# Factorised denominators: from two time orders to two decoupled dimers

## Conventions

The reference $\Phi$ is one determinant of canonical Hartree–Fock spin orbitals with energies $\varepsilon_p$. It serves as the Fermi vacuum, and braces denote normal order with respect to it. The Hamiltonian is split as

$$H=E_{\rm ref}+H_0+W,\qquad H_0=\sum_p\varepsilon_p\{p^\dagger p\},$$

where $E_{\rm ref}=\langle\Phi|H|\Phi\rangle$ and $W$ is the normal-ordered two-electron part. Hence $H_0\Phi=0$ and $\langle\Phi|W|\Phi\rangle=0$. On an excited determinant $H_0$ gives the excitation energy: the energies of the filled virtual orbitals minus those of the emptied occupied ones. All excitation energies that occur below are taken as positive.

Orders are counted in powers of $W$, and the wavefunction has intermediate normalisation, $\langle\Phi|\Psi\rangle=1$. With $Q=1-|\Phi\rangle\langle\Phi|$ and the resolvent $R=-QH_0^{-1}Q$, Rayleigh–Schrödinger theory gives

$$\Psi_1=RW\Phi,\quad \Psi_2=RW\Psi_1,\quad \Psi_3=R(W\Psi_2-E_2\Psi_1),\quad E_{n+1}=\langle\Phi|W|\Psi_n\rangle .$$

Here $E_1=0$, because $E_{\rm ref}$ already holds the first-order energy. Time runs from right to left in an operator product. Each $W$ is a vertex, and each $R$ supplies $-1/(\text{total excitation energy})$ for the interval after a vertex. Two diagram parts are disconnected if no line joins them.

## Problem 1. Two vertices, two orders

Part A has one vertex, which creates an excitation of energy $a$ with amplitude $w_A$. Part B has one vertex, which creates an excitation of energy $b$ with amplitude $w_B$. No line joins the parts, and their energies add. Find the second-order amplitude of the state that contains both excitations.

**Predict first.** If A acts first, which energy stands in each of the two denominators?

### Solution

After A alone the excitation energy is $a$. After B has followed, both excitations are open and the energy is $a+b$. This order contributes

$$\left(-\frac{1}{a+b}\right)w_B\left(-\frac1a\right)w_A=\frac{w_Aw_B}{a(a+b)} .$$

The other order has $b$ in the first interval and the same $a+b$ in the second. The two orders lead to the same state with the same sign, since each vertex holds an even number of fermion operators and the parts share no contraction. Their sum is

$$w_Aw_B\left[\frac1{a(a+b)}+\frac1{b(a+b)}\right]
=w_Aw_B\,\frac{b+a}{ab(a+b)}=\frac{w_Aw_B}{ab}.$$

The result is the product of the two first-order amplitudes, $(-w_A/a)(-w_B/b)$. Neither order has this form by itself; the sum has.

## Problem 2. The same sum as an integral over times

Write each denominator as an integral, $1/s=\int_0^\infty e^{-s\tau}d\tau$ for $s>0$. Let A act at time $-x$ and B at time $-y$, with $x,y>0$, and let the state be read off at time zero. Explain the factorisation without adding fractions.

**Predict first.** For A before B, so $x>y$, what exponential weight does the whole history carry?

### Solution

Between the vertices the energy is $a$ for a duration $x-y$. From B to time zero the energy is $a+b$ for a duration $y$. The weight is therefore

$$e^{-a(x-y)}e^{-(a+b)y}=e^{-ax-by}.$$

For B before A the same argument gives $e^{-b(y-x)}e^{-(a+b)x}$, which is again $e^{-ax-by}$. The integrand does not depend on the order; the order selects the region of integration. For the first region,

$$\int_0^\infty dy\,e^{-by}\int_y^\infty dx\,e^{-ax}=\frac1{a(a+b)} .$$

The regions $x>y$ and $y>x$ together fill the quadrant, apart from a line of zero area. The integral over the quadrant is

$$\int_0^\infty dx\,e^{-ax}\int_0^\infty dy\,e^{-by}=\frac1{ab}.$$

Once the relative order is free, each part carries its own clock and its own denominator.

## Problem 3. Parts with many vertices

Part A now has $m$ vertices in a fixed internal order. After its $i$-th vertex its excitation energy is $a_i$. Part B has $n$ vertices with energies $b_1,\dots,b_n$. Set $a_0=b_0=0$ and assume $a_i>0$ and $b_j>0$ for $i,j\ge1$. Prove that the sum over all relative orders is

$$S(m,n)=\prod_{i=1}^m\frac1{a_i}\prod_{j=1}^n\frac1{b_j}.$$

This is the factorisation theorem of Hugenholtz, Frantz and Mills. The signs of the resolvents give a factor $(-1)^{m+n}$ on both sides and are left out of $S$.

**Predict first.** When $i$ vertices of A and $j$ vertices of B have acted, what is the denominator? Which vertices can have been the last to act?

### Solution

The denominator is $a_i+b_j$. A relative order is a path on a grid from $(0,0)$ to $(m,n)$, in steps that raise one index by one. Each point after the origin supplies $1/(a_i+b_j)$.

The last step into $(m,n)$ came from $(m-1,n)$ or from $(m,n-1)$. All paths share the final denominator, so for $m,n\ge1$

$$S(m,n)=\frac{S(m-1,n)+S(m,n-1)}{a_m+b_n}.$$

On the edges of the grid there is one path, and $S(m,0)=\prod_i 1/a_i$ and $S(0,n)=\prod_j1/b_j$ agree with the claim. Now assume the claim for $m+n-1$ vertices, and call the claimed product for $(m,n)$ $\Pi$.

**Predict again.** By which factor does the product for $(m-1,n)$ differ from $\Pi$?

It lacks the factor $1/a_m$, so it equals $a_m\Pi$. Likewise the product for $(m,n-1)$ equals $b_n\Pi$. Therefore

$$S(m,n)=\frac{a_m\Pi+b_n\Pi}{a_m+b_n}=\Pi ,$$

and induction on $m+n$ completes the proof.

For $m=2$ and $n=1$ the three orders AAB, ABA and BAA, read from first to last, give

$$\frac1{a_2+b_1}\left[\frac1{a_1a_2}+\frac1{a_1(a_1+b_1)}+\frac1{b_1(a_1+b_1)}\right]=\frac1{a_1a_2b_1}.$$

The last two terms in the bracket combine by Problem 1 to $1/(a_1b_1)$. Adding $1/(a_1a_2)$ gives $(a_2+b_1)/(a_1a_2b_1)$, and the prefactor removes the numerator.

The premise $a_i,b_j>0$ matters. A part that closes completely has final energy zero, and its product would contain $1/0$. Problem 5 treats that case.

## Problem 4. Quadruple excitations in the second-order wavefunction

Let $k$ label a double excitation $X_k=c^\dagger d^\dagger ji$, with occupied $i<j$ and virtual $c<d$. Let $\Delta_k$ be its excitation energy and $w_k=\langle X_k\Phi|W|\Phi\rangle$. Show that the quadruply excited part of $\Psi_2$ is $\tfrac12\big(T_2^{(1)}\big)^2\Phi$, where $T_2^{(1)}$ is the first-order doubles operator.

**Predict first.** Problem 1 has no factor $\tfrac12$. Where will one come from?

### Solution

Since $W$ is normal ordered, $W\Phi=\sum_kw_kX_k\Phi$. Hence

$$\Psi_1=T_2^{(1)}\Phi,\qquad T_2^{(1)}=-\sum_k\frac{w_k}{\Delta_k}X_k .$$

A two-electron operator raises the excitation level by at most two. The quadruples in $\Psi_2=RW\Psi_1$ thus arise when $W$ creates a second double excitation $X_l$ on top of $X_k$. The new vertex is not joined to the old one, so the parts are disconnected:

$$\Psi_2^{\rm Q}=\sum_{k,l}\frac{w_kw_l}{\Delta_k(\Delta_k+\Delta_l)}X_lX_k\Phi .$$

If $k$ and $l$ share an orbital, then $X_lX_k=0$ and the term drops out. Otherwise the energies add, as the denominator states.

The operators $X_k$ and $X_l$ commute. Exchanging the names $k$ and $l$ leaves the double sum unchanged, so it equals half the sum of both forms:

$$\Psi_2^{\rm Q}=\frac12\sum_{k,l}w_kw_l\left[\frac1{\Delta_k(\Delta_k+\Delta_l)}+\frac1{\Delta_l(\Delta_k+\Delta_l)}\right]X_kX_l\Phi .$$

By Problem 1 the bracket is $1/(\Delta_k\Delta_l)$, and

$$\Psi_2^{\rm Q}=\frac12\sum_{k,l}\frac{w_k}{\Delta_k}\frac{w_l}{\Delta_l}X_kX_l\Phi=\frac12\big(T_2^{(1)}\big)^2\Phi .$$

The factor $\tfrac12$ compensates for a free double sum that meets each pair $k\ne l$ twice. The right side is the quadratic term of $\exp\big(T_2^{(1)}\big)\Phi$. An exponential wavefunction therefore contains these quadruples without separate amplitudes for them.

## Problem 5. Cancellation of the unlinked fourth-order energy

Insert $\Psi_3$ into $E_4=\langle\Phi|W|\Psi_3\rangle$. Since $\langle\Phi|WR=\langle\Psi_1|$,

$$E_4=P-E_2\langle\Psi_1|\Psi_1\rangle,\qquad P=\langle\Phi|WRWRWRW|\Phi\rangle .$$

Call a vacuum diagram unlinked if it consists of two closed parts with no line between them. Show that the unlinked diagrams of $P$ sum to $+E_2\langle\Psi_1|\Psi_1\rangle$. In the Wick expansion the orbital sums are unrestricted, so the two parts may carry the same orbital label.

**Predict first.** Two closed parts with two vertices each have six relative orders. Does $P$ contain all six?

### Solution

A normal-ordered vertex cannot close on itself, so four vertices split into two closed parts as two plus two. In each part the lower vertex creates a double excitation and the upper vertex removes it.

Let $k$ be the excitation of the part that owns the last vertex, and $l$ that of the other part. Three orders end with the removal of $k$:

| Order of events | Energies in the three intervals |
|---|---|
| create $k$, create $l$, remove $l$, remove $k$ | $\Delta_k,\ \Delta_k+\Delta_l,\ \Delta_k$ |
| create $l$, create $k$, remove $l$, remove $k$ | $\Delta_l,\ \Delta_k+\Delta_l,\ \Delta_k$ |
| create $l$, remove $l$, create $k$, remove $k$ | $\Delta_l,\ 0,\ \Delta_k$ |

The third order returns to $\Phi$ in the middle interval, and the projector $Q$ in $R$ deletes it. Three more orders end with the removal of $l$, and one of them is deleted in the same way. So $P$ contains four of the six.

**Predict again.** Which factor do the two surviving rows share, and what does Problem 1 say about the rest?

Both rows have $1/\Delta_k$ from the last interval. Three resolvents give the sign $(-1)^3$, so the sum is

$$-\frac1{\Delta_k}\left[\frac1{\Delta_k(\Delta_k+\Delta_l)}+\frac1{\Delta_l(\Delta_k+\Delta_l)}\right]=-\frac1{\Delta_k^2\,\Delta_l}.$$

Each unlinked diagram is counted once if $k$ and $l$ run freely, because $k$ is tied to the last vertex. The total is

$$P_{\rm unlinked}=\left(-\sum_l\frac{|w_l|^2}{\Delta_l}\right)\left(\sum_k\frac{|w_k|^2}{\Delta_k^2}\right)=E_2\langle\Psi_1|\Psi_1\rangle .$$

The first factor is $\langle\Phi|W|\Psi_1\rangle=E_2$, and the second is the squared norm of $\Psi_1=-\sum_k(w_k/\Delta_k)X_k\Phi$. Consequently

$$E_4=P_{\rm linked}+P_{\rm unlinked}-E_2\langle\Psi_1|\Psi_1\rangle=P_{\rm linked}.$$

The free sums include $k=l$. Such a term violates the exclusion principle, and within $P$ a linked term of opposite sign compensates it. When the unlinked one cancels against the norm term, the linked one stays in $E_4$. Problem 7 shows this at work.

## Problem 6. One Hubbard dimer in its Fermi vacuum

A dimer has sites 1 and 2, one electron of each spin, hopping $t>0$ and on-site repulsion $U>0$:

$$H_D=-t\sum_\sigma\left(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\right)+U\sum_{j=1}^2n_{j\uparrow}n_{j\downarrow}.$$

The reference fills the bonding orbital $g=(1+2)/\sqrt2$ with both spins. The antibonding orbital is $u=(1-2)/\sqrt2$. Find $E_{\rm ref}$, the action of $W$, and the excitation energy that enters.

**Predict first.** Each site has mean occupation $\tfrac12$ per spin. How can $n_{j\uparrow}n_{j\downarrow}$ be rewritten so that the fluctuations stand alone?

### Solution

Expand about the mean:

$$n_{j\uparrow}n_{j\downarrow}=\left(n_{j\uparrow}-\tfrac12\right)\left(n_{j\downarrow}-\tfrac12\right)+\tfrac12\left(n_{j\uparrow}+n_{j\downarrow}\right)-\tfrac14 .$$

The linear term adds $U/2$ to each orbital energy, so $\varepsilon_g=U/2-t$ and $\varepsilon_u=U/2+t$. The constant is $-U/2$ for two sites, and $E_{\rm ref}=2\varepsilon_g-U/2=U/2-2t$. The product of fluctuations is normal ordered, because the two spins have no contraction with each other. It is $W/U$ for site $j$.

Let $s_\sigma$ exchange $g$ and $u$ for the electron of spin $\sigma$. With one electron per spin, $n_{1\sigma}-\tfrac12=\tfrac12s_\sigma$ and $n_{2\sigma}-\tfrac12=-\tfrac12s_\sigma$. Both sites contribute $\tfrac14s_\uparrow s_\downarrow$, so

$$W=\frac U2\,s_\uparrow s_\downarrow .$$

**Predict again.** Which states can $W$ reach from $\Phi=|g_\uparrow g_\downarrow\rangle$?

It moves both electrons at once, so it connects $\Phi$ with $|u_\uparrow u_\downarrow\rangle$ and with no single excitation. The coupling is $w=U/2$ and the excitation energy is $\Delta=2(\varepsilon_u-\varepsilon_g)=4t$. The two-state matrix with diagonal $0,\Delta$ and coupling $w$ has the lower eigenvalue

$$E_{\rm corr}=\frac\Delta2-\sqrt{\frac{\Delta^2}4+w^2}=-\frac{w^2}\Delta+\frac{w^4}{\Delta^3}-\dots$$

The series holds for $2w<\Delta$.

## Problem 7. Two decoupled dimers

A model gate oxide contains two pairs of defect sites, A and B. Each pair is a Hubbard dimer with one electron of each spin, and neither hopping nor repulsion couples the pairs. The assumed hoppings are $t_A=$ 1.0 eV and $t_B=$ 0.8 eV, and the assumed repulsion is $U=$ 1.2 eV in both. Find $\Psi_2$ and $E_4$, first in symbols and then in numbers.

**Predict first.** Which states does $W=W_A+W_B$ reach from $\Phi$, and what should $E_4$ be if the pairs are independent?

### Solution

The states are $\Phi$, $|A\rangle$, $|B\rangle$ and $|AB\rangle$, where the letters name the doubly excited dimers. Their energies under $H_0$ are $0$, $\Delta_A$, $\Delta_B$ and $\Delta_A+\Delta_B$. Independence requires that $E_4$ be the sum of two single-dimer terms $w^4/\Delta^3$.

**Wavefunction.** In first order

$$\Psi_1=-\frac{w_A}{\Delta_A}|A\rangle-\frac{w_B}{\Delta_B}|B\rangle .$$

A second action of $W$ leads to $\Phi$, which $R$ deletes, or to $|AB\rangle$. Problem 4 gives

$$\Psi_2=\frac{w_Aw_B}{\Delta_A\Delta_B}|AB\rangle .$$

Numerically, A first contributes 0.012500 to this amplitude and B first contributes 0.015625. Their sum is 0.028125, the product of the first-order amplitudes −0.15000 and −0.18750.

**Energy.** The main term is

$$P=\langle\Psi_1|W|\Psi_2\rangle=-\frac{w_A^2w_B^2(\Delta_A+\Delta_B)}{\Delta_A^2\Delta_B^2}.$$

**Predict again.** Multiply out $-E_2\langle\Psi_1|\Psi_1\rangle$. Which of its four products does $P$ cancel?

$$-E_2\langle\Psi_1|\Psi_1\rangle=\left(\frac{w_A^2}{\Delta_A}+\frac{w_B^2}{\Delta_B}\right)\left(\frac{w_A^2}{\Delta_A^2}+\frac{w_B^2}{\Delta_B^2}\right).$$

The two mixed products add up to $w_A^2w_B^2(\Delta_A+\Delta_B)/(\Delta_A^2\Delta_B^2)$, which is $-P$. What remains is

$$E_4=\frac{w_A^4}{\Delta_A^3}+\frac{w_B^4}{\Delta_B^3},$$

the sum of the single-dimer terms of Problem 6.

The remaining terms show the role of $k=l$ in Problem 5. One dimer cannot be doubly excited twice, so $P$ has no contribution from dimer A alone. In diagrams this zero is the unlinked term $-w_A^4/\Delta_A^3$ plus a linked term $+w_A^4/\Delta_A^3$. The norm term cancels the unlinked one, and the linked one is the contribution of A to $E_4$.

| Quantity for the two model dimers | Value in meV |
|---|---|
| $E_2$ | -202.500 |
| $P$ | -5.695 |
| $-E_2\langle\Psi_1\vert\Psi_1\rangle$ | 11.675 |
| $E_4$ | 5.980 |
| $E_2+E_4$ | -196.520 |
| $E_{\rm corr}$ of A plus $E_{\rm corr}$ of B | -196.862 |

**Last prediction.** What happens to $E_4$ if $|AB\rangle$ is struck from the list of states?

Then $\Psi_2=0$ and $P=0$, while the norm term stays. The fourth-order energy becomes 11.675 meV instead of 5.980 meV. The excess of 5.695 meV consists of mixed products of A and B, although nothing couples the dimers. With $|AB\rangle$ present, the two time orders factorise its amplitude, the mixed products cancel, and the energies of the dimers add.

The repulsion $U$, equal in both dimers, is varied in the figure at fixed hoppings $t_A=$ 1.0 eV and $t_B=$ 0.8 eV; the curves show $E_4$ with and without $|AB\rangle$, and the exact correlation energy of both dimers minus $E_2$. With $|AB\rangle$ present, $E_4$ follows the exact curve at small $U$ and rises somewhat above it at larger $U$. Without $|AB\rangle$ it lies well above both, and the excess grows with $U$.

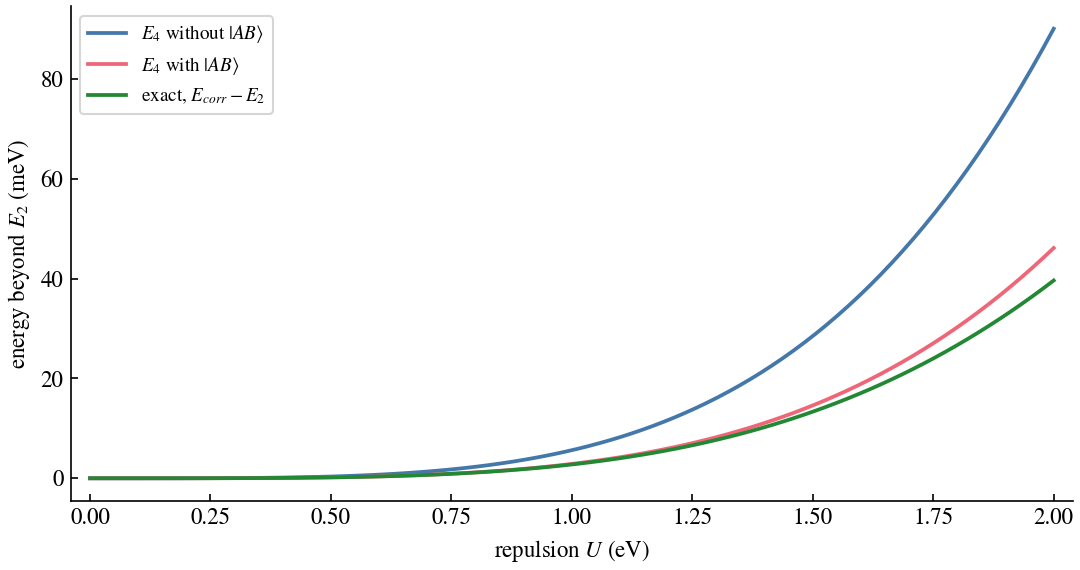

